Dear colleague,

The first calculation in this letter is \textbf{wrong}. It predicts that two H atoms, or two D atoms, which meet at a balanced beam splitter in different internal states leave by different ports half of the time, whatever the two states are. It gets there by treating atoms in different internal states as different species and dropping the symmetrisation. After it come the symptom, the faulty line, the mended derivation and the size of the error in your count rates.

\paragraph{Premises.}
Protons, neutrons and electrons are fermions. An H atom contains $n_F=2$ of them and a D atom $n_F=3$. The sign for the exchange of two atoms, which I derive below, is $\eta=(-1)^{n_F}$, so $\eta=+1$ for H and $\eta=-1$ for D. I model each atom as a $1s$ electron bound to a nucleus of assumed spin $I=0.5$ for H and $I=1$ for D, with angular momenta in units of $\hbar$; all numbers below belong to this model. I keep the hyperfine level $F=I+1/2$, that is $F=1$ for H and $F=3/2$ for D. There is no magnetic field, so the $g=2F+1$ sublevels are degenerate and an internal state does not change in flight. Interactions between the atoms are left out, and so are configurations in which the internal wavefunctions of two atoms overlap in space.

One atom enters through port 1 and a second of the same isotope through port 2. The normalised centre-of-mass packets $u_1$ and $u_2$ occupy disjoint regions, as do the output packets $u_3$ and $u_4$. The splitter acts on each atom separately, leaves its internal state alone, and maps both inputs onto the same two outputs:
\begin{equation}\label{split}
u_1\to\frac{u_3+u_4}{\sqrt2},\qquad u_2\to\frac{u_3-u_4}{\sqrt2}.
\end{equation}
The atom at port 1 is in the sublevel $|a\rangle=|F,m_F=F\rangle$, quantised along $z$. The atom at port 2 is in the tilted state $|b\rangle=e^{-i\theta F_y}|a\rangle$, with $0\le\theta\le\pi$. The state $|a\rangle$ rotates like a product of $2F$ spins $1/2$ that all point up. Each of them contributes a factor $\cos(\theta/2)$ to $\langle a|b\rangle$, so
\begin{equation}\label{overlap}
S\equiv|\langle a|b\rangle|^2=\cos^{4F}(\theta/2).
\end{equation}
This is $\cos^4(\theta/2)$ for H and $\cos^6(\theta/2)$ for D. We want the probability $P$ of a coincidence, one atom in each output, for detectors blind to the internal state. The operator $C^\dagger_{ka}$ creates an atom in packet $u_k$ with internal state $a$, and $|0\rangle$ is the vacuum.

\paragraph{The wrong attempt.}
At $\theta=0$ the two atoms are in the same internal state, and the attempt applies the exchange sign. By Eq.~\eqref{split} the coincidence part of the output is
\begin{equation}
\tfrac12\left(C^\dagger_{4a}C^\dagger_{3a}-C^\dagger_{3a}C^\dagger_{4a}\right)|0\rangle
=\tfrac12(\eta-1)\,C^\dagger_{3a}C^\dagger_{4a}|0\rangle ,
\end{equation}
and its squared norm is
\begin{equation}\label{equal}
P(0)=\frac{1-\eta}{2}.
\end{equation}
This gives no coincidences for H and a coincidence in every run for D.

For $\theta>0$ the attempt argues as follows. The internal states differ, so the atoms count as two species $X$ and $Y$, each with its own creation operators, and there is nothing to symmetrise. The splitter gives
\begin{equation}
X^\dagger_1Y^\dagger_2|0\rangle\to\tfrac12\left(X^\dagger_3Y^\dagger_3-X^\dagger_4Y^\dagger_4-X^\dagger_3Y^\dagger_4+X^\dagger_4Y^\dagger_3\right)|0\rangle .
\end{equation}
The last two terms are the coincidences. Since ``$X$ in 3, $Y$ in 4'' and ``$X$ in 4, $Y$ in 3'' are different outcomes, they are orthogonal:
\begin{equation}\label{fault}
\langle0|Y_4X_3\,X^\dagger_4Y^\dagger_3|0\rangle=0\qquad\text{(wrong)}.
\end{equation}
Their probabilities then add, and for both isotopes
\begin{equation}\label{wrong}
P_{\rm wrong}=\tfrac14+\tfrac14=\tfrac12\quad\text{for }\theta>0\qquad\text{(wrong)}.
\end{equation}

\paragraph{The symptom.}
Equations \eqref{equal} and \eqref{wrong} make the coincidence probability jump by $1/2$ under an arbitrarily small tilt of one spin. Quantum mechanics forbids this. For two normalised states $\Psi$ and $\Psi'$, the probabilities of an outcome differ by at most the trace distance $\sqrt{1-|\langle\Psi|\Psi'\rangle|^2}$, which unitary evolution preserves. Our inputs at tilt $\theta$ and at zero tilt differ by a rotation of the atom at port 2, made while the atoms are apart. Their scalar product is therefore $\langle a|b\rangle$ for either statistics, and
\begin{equation}\label{bound}
|P(\theta)-P(0)|\le\sqrt{1-S}.
\end{equation}
At $\theta=0.1$ rad the right side is 0.071 for H and 0.086 for D, and the claimed change of $1/2$ exceeds both. The attempt violates the bound whenever $\theta>0$ and $S>3/4$, that is for
\begin{equation}
0<\theta<\theta_*=2\arccos\left[(3/4)^{1/(4F)}\right],
\end{equation}
with $\theta_*=0.749$ rad for H and $\theta_*=0.614$ rad for D.

The same defect shows with unpolarised inputs, each described by the unit matrix in the level $F$ divided by $g$. Regard both as equal mixtures of the eigenstates of $F_z$. The two atoms then share a state with probability $1/g$, and the rule of the attempt gives
\begin{equation}\label{unpol}
\frac1g\,\frac{1-\eta}{2}+\left(1-\frac1g\right)\frac12=\frac12\left(1-\frac{\eta}{g}\right),
\end{equation}
which is $1/3$ for H and $5/8$ for D. Now regard the second input as an equal mixture of the eigenstates of $F_x$. None of these is an eigenstate of $F_z$: by the commutation relations a common eigenvector would be annihilated by all three components, which is impossible for $F>0$. The atoms are now in different states in every run, and the same rule gives $1/2$. One and the same density matrix has produced two different predictions.

\paragraph{The faulty line.}
The fault is Eq.~\eqref{fault}. It would be right for one H atom and one D atom, whose states are orthogonal because they contain different numbers of neutrons. For two atoms of one isotope it replaces the vectors $|a\rangle$ and $|b\rangle$ by tags that are orthogonal however small the tilt. But a creation operator is linear in the state it creates, so
\begin{equation}
C^\dagger_{2b}=\langle a|b\rangle\,C^\dagger_{2a}+\sqrt{1-S}\;C^\dagger_{2a_\perp},
\end{equation}
where $|a_\perp\rangle$ is a normalised state orthogonal to $|a\rangle$. The supposed second species contains the first with weight $S$. The internal state is a coordinate of the atom, like its position, and an exchange of two atoms has to carry it along.

\paragraph{The mended derivation.}
Let $\alpha$ label a complete one-atom state, packet and internal state together. In terms of the constituents,
\begin{equation}
C^\dagger_\alpha=\sum_{i_1,\dots,i_{n_F}}\varphi_\alpha(i_1,\dots,i_{n_F})\,f^\dagger_{i_1}\cdots f^\dagger_{i_{n_F}} .
\end{equation}
Each index covers the kind, position and spin of a fermion, and the wavefunction $\varphi_\alpha$ is normalised so that $\langle0|C_\alpha C^\dagger_\beta|0\rangle=\langle\alpha|\beta\rangle$. I use the convention that all the $f^\dagger$ anticommute, including those of different kinds. Moving one product of $n_F$ such operators through another takes $n_F^2$ anticommutations, and $n_F^2$ has the parity of $n_F$. Hence
\begin{equation}\label{sign}
C^\dagger_\alpha C^\dagger_\beta=\eta\,C^\dagger_\beta C^\dagger_\alpha,\qquad\eta=(-1)^{n_F}.
\end{equation}
This is the sign of the $n_F$ transpositions that exchange the constituents of the two atoms pair by pair. No property of $\varphi_\alpha$ or $\varphi_\beta$ was used. Equation \eqref{sign} therefore holds for different internal states as well as for equal ones, and it holds even if the atoms overlap.

An atom or ion of mass number $A$, atomic number $Z$ and charge $q$, in units of the elementary charge, has $A$ nucleons and $Z-q$ electrons, so
\begin{equation}
\eta=(-1)^{A+Z-q}.
\end{equation}
For a neutral atom with $N$ neutrons, $A+Z=2Z+N$, and the atom is a boson if $N$ is even and a fermion if $N$ is odd. Thus H is a boson and D a fermion, while H$^+$ and H$^-$ are fermions and D$^+$ and D$^-$ are bosons.

The premise of no overlap enters in the scalar product of two pair states. By Wick's theorem this product is a sum over pairings of the constituent annihilators with the constituent creators. The pairings that join whole atoms to whole atoms give a direct term and an exchange term. In every other pairing an atom of one pair takes constituents from both atoms of the other pair, which requires those two to come within an atomic size of each other. These are the configurations we left out, and what remains is
\begin{equation}\label{scalar}
\langle0|C_\delta C_\gamma\,C^\dagger_\alpha C^\dagger_\beta|0\rangle
=\langle\gamma|\alpha\rangle\langle\delta|\beta\rangle+\eta\,\langle\gamma|\beta\rangle\langle\delta|\alpha\rangle ,
\end{equation}
the scalar product of two elementary bosons or fermions. The line that replaces Eq.~\eqref{fault} is therefore
\begin{equation}
\langle0|C_{4b}C_{3a}\,C^\dagger_{4a}C^\dagger_{3b}|0\rangle=\eta\,\langle a|b\rangle\langle b|a\rangle=\eta S .
\end{equation}

The input $C^\dagger_{1a}C^\dagger_{2b}|0\rangle$ has unit norm, because $u_1$ and $u_2$ are orthogonal. By Eqs.~\eqref{split} and \eqref{sign} it goes over into
\begin{equation}\label{out}
\tfrac12\left(C^\dagger_{3a}C^\dagger_{3b}-C^\dagger_{4a}C^\dagger_{4b}-C^\dagger_{3a}C^\dagger_{4b}+\eta\,C^\dagger_{3b}C^\dagger_{4a}\right)|0\rangle .
\end{equation}
Take any orthonormal basis of internal states. By Eq.~\eqref{scalar}, the amplitude for finding basis state $\mu$ at port 3 and basis state $\nu$ at port 4 is
\begin{equation}\label{amp}
M_{\mu\nu}=\tfrac12\left[\eta\,\langle\mu|b\rangle\langle\nu|a\rangle-\langle\mu|a\rangle\langle\nu|b\rangle\right].
\end{equation}
In the sum of $|M_{\mu\nu}|^2$ over $\mu$ and $\nu$, completeness turns each of the two squares into $1/4$ and the cross term into $-\eta S/2$. The result is
\begin{equation}\label{right}
P=\frac{1-\eta S}{2}=
\begin{cases}
\tfrac12\left[1-\cos^4(\theta/2)\right]&\text{for H},\\
\tfrac12\left[1+\cos^6(\theta/2)\right]&\text{for D}.
\end{cases}
\end{equation}
Each of the first two terms of Eq.~\eqref{out} has squared norm $(1+\eta S)/4$, so the probabilities of all outcomes add to one.

Both symptoms are gone. Equation \eqref{right} joins Eq.~\eqref{equal} continuously, and $|P(\theta)-P(0)|=(1-S)/2$ obeys the bound \eqref{bound}. For uncorrelated mixed inputs with internal density matrices $\rho_1$ and $\rho_2$, averaging replaces $S$ by $\mathrm{Tr}(\rho_1\rho_2)$, which does not depend on how the mixtures are decomposed. For unpolarised atoms this trace is $1/g$, so Eq.~\eqref{unpol} is the right value in every basis.

\paragraph{The size of the error.}
For $\theta>0$ the attempt is off by
\begin{equation}
\Delta=P_{\rm wrong}-P=\frac{\eta S}{2}.
\end{equation}
At every tilt between $0$ and $\pi$ it predicts too many coincidences for H and too few for D:
\begin{center}
\begin{tabular}{cccccc}
\hline
$\theta$ & $P_{\rm wrong}$ & $P$ for H & $\Delta$ for H & $P$ for D & $\Delta$ for D\\
\hline
$\pi/6$ & $1/2$ & $0.065$ & $0.435$ & $0.906$ & $-0.406$\\
$\pi/3$ & $1/2$ & $0.219$ & $0.281$ & $0.711$ & $-0.211$\\
$\pi/2$ & $1/2$ & $0.3750$ & $0.1250$ & $0.5625$ & $-0.0625$\\
$2\pi/3$ & $1/2$ & $0.469$ & $0.031$ & $0.508$ & $-0.008$\\
\hline
\end{tabular}
\end{center}
As $\theta\to0$ the magnitude of the error tends to $1/2$. For H the true probability falls as $\theta^2/4$, so the relative error grows without bound; at $\theta=0.1$ rad the wrong value is 200 times the true one.

The true coincidence probabilities leave $0$ for H and $1$ for D smoothly, and reach the attempt's value $1/2$ only at $\theta=\pi$. The figure shows Eq.~\eqref{right} against the tilt, with $F=1$ for H and $F=3/2$ for D; the distance of each curve from the horizontal line $P_{\rm wrong}$ is the size of the error, $S/2$. The gap closes sooner for D, because its larger $F$ makes the overlap fall faster.

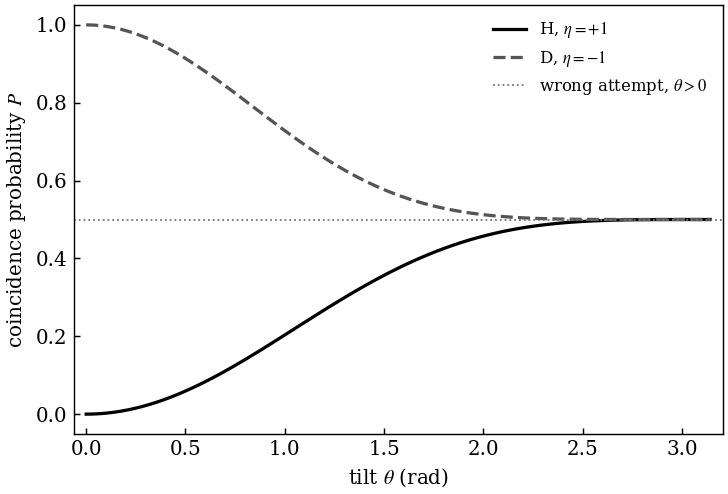

If you count $K$ independent pairs with perfect detectors, the wrong prediction assigns the coincidence fraction a binomial standard deviation $1/(2\sqrt K)$. The gap $S/2$ reaches $r$ such deviations at $K=r^2/S^2$. For $r=5$ at $\theta=\pi/3$ you need 80 pairs of H atoms or 141 pairs of D atoms.

At $\theta=\pi$ the internal states are orthogonal, $S=0$, and the attempt gets the total $P=1/2$ right. It still fails if you analyse both outputs in the states $|\pm\rangle=(|a\rangle\pm|b\rangle)/\sqrt2$. For two species each atom gives either result with probability $1/2$, independently of the other, so each of the four coincidence outcomes has probability $1/8$. Equation \eqref{amp} gives instead
\begin{equation}
|M_{++}|^2=|M_{--}|^2=\frac{1-\eta}{8},\qquad |M_{+-}|^2=|M_{-+}|^2=\frac{1+\eta}{8}.
\end{equation}
Two H atoms in coincidence give opposite results and two D atoms give equal results, so the attempt is off by $1/8$ in every one of the four channels.

The two-species rule amounts to omitting the cross term in $|M_{\mu\nu}|^2$. You may use it in this apparatus when $|a\rangle$ and $|b\rangle$ are orthogonal and your analyser basis contains both, because at least one of the two products in Eq.~\eqref{amp} then vanishes for each outcome.

With best regards